Magnetic voltage noise of a vortex-state tunnel junction

Problem

I model a NiFe free layer as a disk holding one magnetic vortex. All disk and junction parameters are assumed, so the results belong to this model. The disk has radius a = 500 nm, thickness L = 20 nm, magnetization Mₛ = 800 kA/m and g-factor g = 2, with γ = gμ_B/ħ. Its saturation moment is mₛ = πa²LMₛ.

Moving the vortex core to r = (X, Y) costs an energy κ|r|²/2, with κ = 0.0007 N/m. It gives the disk a moment m = λY along x, where λ = ξmₛ/a and ξ = 0.7. The gyrotropic constant is G = 2πMₛL/γ. The core feels a viscous drag with coefficient D = ηG, where η = 0.02; the model has no other loss.

The reference layer is fixed along x. The barrier conductance per area is proportional to 1 + p cos θ, where θ is the local angle between the two magnetizations and p = 0.2. With the core centred, the resistance is R₀ = 1000 Ω. A constant current I = 0.1 mA flows at T = 300 K in zero applied field. I take the resistance as independent of bias, omit capacitance, and let the current produce no torque, field or heating, so the vortex stays in equilibrium.

(a) Express the one-sided magnetic voltage noise S_V(f) through the susceptibility χ = dm/dB.
(b) Evaluate it at f = 100 kHz.
(c) Find the equivalent field noise, and check that the fluctuations are small.

Solution

(a) I let a field B along x couple through the energy −mB and vary as exp(−iωt), with ω = 2πf. Loss then means Im χ > 0. One-sided spectra are normalized so that their integral over f > 0 is the variance. I use classical statistics, which requires ħω ≪ k_BT; here ħω/k_BT = 1.6 × 10⁻⁸.

Suppose a small constant B has acted for a long time and is switched off at t = 0. To first order it has multiplied the Boltzmann weight by 1 + mB/k_BT. The mean moment therefore relaxes as

⟨m(t)⟩ = B C(t)/k_BT,

where C(t) = ⟨m(0)m(t)⟩ is the zero-field correlation function, which I take to decay to zero. In terms of the impulse response K(t), the same relaxation is B times the integral of K from t to ∞. Hence K = −(dC/dt)/k_BT, and integration by parts gives

χ(ω) = ∫₀^∞ K exp(iωt) dt = [C(0) + iω ∫₀^∞ C exp(iωt) dt]/k_BT.

The Wiener–Khinchin theorem gives the moment spectrum S_m = 4∫₀^∞ C cos ωt dt. Comparing it with the imaginary part of χ, I find

S_m(f) = (4k_BT/ω) Im χ(ω).  (1)

At constant current a small fluctuation m produces δV = I(dR/dm)m, so

S_V(f) = I²(dR/dm)² (4k_BT/ω) Im χ(ω).  (2)

(b) The area average of cos θ is m/mₛ. Adding the parallel conductances of the barrier gives R = R₀/(1 + pm/mₛ). With mₛ = 1.26 × 10⁻¹⁴ A m², the slope at m = 0 is

dR/dm = −pR₀/mₛ = −1.59 × 10¹⁶ Ω/(A m²).

For χ I use Thiele's equation, with the premise that the core position is the sole dynamical variable and the displacement is small:

G ẑ × dr/dt − D dr/dt − κr + λB ŷ = 0.

With s = κ − iωD, its components are

sX − iωGY = 0,
sY + iωGX = λB.

Eliminating X, I obtain

χ = λY/B = λ²s/(s² − ω²G²) = (λ²/2)[1/(s − ωG) + 1/(s + ωG)].

Reversing the core polarity (G → −G at fixed D) or the circulation (λ → −λ) leaves χ unchanged. I define χ₀ = λ²/κ, τ = D/κ and u = ωG/κ. Then

Im χ = χ₀ωτ H(u),  (3)

H(u) = ½{1/[(1 − u)² + η²u²] + 1/[(1 + u)² + η²u²]}.

The data give

G = 5.72 × 10⁻¹³ kg/s,
D = 1.14 × 10⁻¹⁴ kg/s,
λ = 1.76 × 10⁻⁸ A m,
χ₀ = 4.42 × 10⁻¹³ A m²/T,
τ = 16.3 ps.

The gyrotropic frequency κ/2πG is 195 MHz, so u = 5.13 × 10⁻⁴. Expanding, H = 1 + (3 − η²)u² + O(u⁴), and the u² term is 7.9 × 10⁻⁷. Equations (3) and (1), with J/T = A m², give

Im χ = 4.54 × 10⁻¹⁸ A m²/T,
S_m = (1.66 × 10⁻²⁰ J)(4.54 × 10⁻¹⁸ A m²/T)/(6.28 × 10⁵ s⁻¹) = 1.20 × 10⁻⁴³ A² m⁴/Hz.

Multiplying by the square of I|dR/dm| = 1.59 × 10¹² V/(A m²), I get

S_V = 3.03 × 10⁻¹⁹ V²/Hz, or √S_V = 0.550 nV/√Hz.

For u ≪ 1 the loss is proportional to ω and cancels the 1/ω in (2). The model's noise is therefore white in this range:

S_V = 4k_BT D (IR₀pξ/aκ)².  (4)

Compared with the white limit (4), the full spectrum from (2) and (3) differs little as long as f stays well below the gyrotropic frequency of 195 MHz. I plot both against f for η = 0.02, I = 0.1 mA and T = 300 K, with the other parameters unchanged. At the resonance the full spectrum exceeds the white level by a factor of about 1/2η² = 1250, and far above it the noise falls as 1/f².

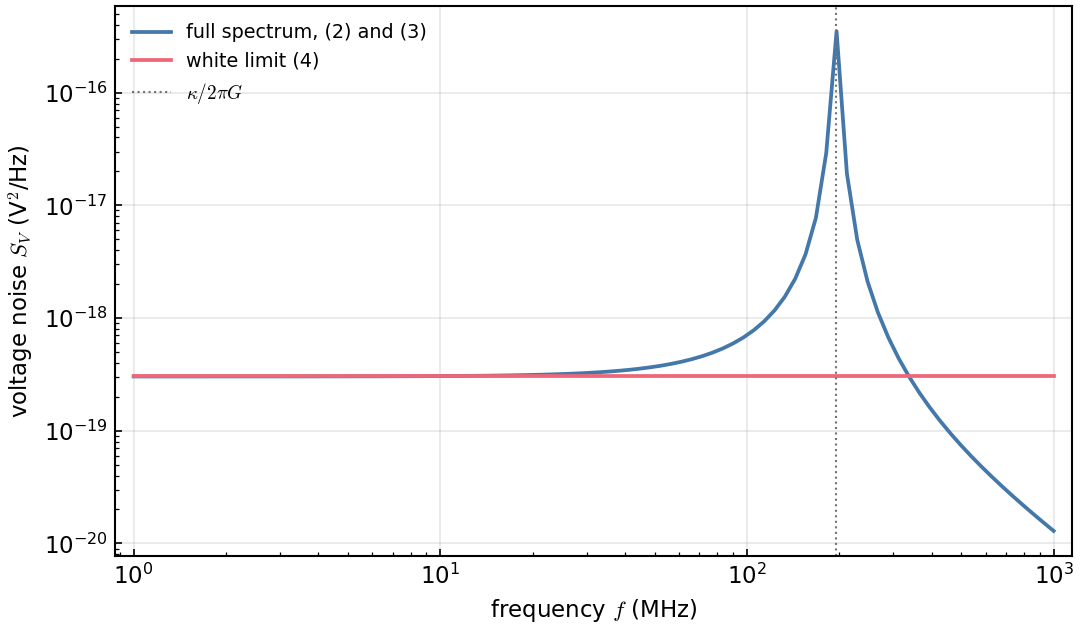

(c) A field signal produces a voltage amplitude I|dR/dm||χ|B. The equivalent field noise is thus S_B = S_m/|χ|², which for u ≪ 1 becomes

S_B = 4k_BT D/λ², so √S_B = 0.782 nT/√Hz.

The stiffness has dropped out: lowering κ at fixed D and λ raises the signal and the magnetic noise amplitude by the same factor.

To find the size of the fluctuations I integrate (1) over frequency, using (3) and ∫₀^∞ H du = π/2η:

⟨m²⟩ = (2k_BTχ₀η/π) ∫₀^∞ H du = k_BTχ₀.

This agrees with equipartition, κ⟨Y²⟩/2 = k_BT/2. The rms displacement along y is √(k_BT/κ) = 2.43 nm, or 0.49 % of the radius. The rms value of pm/mₛ, the expansion parameter in the linearization of R, is 6.8 × 10⁻⁴. Both meet the small-fluctuation premise of (2) and (3).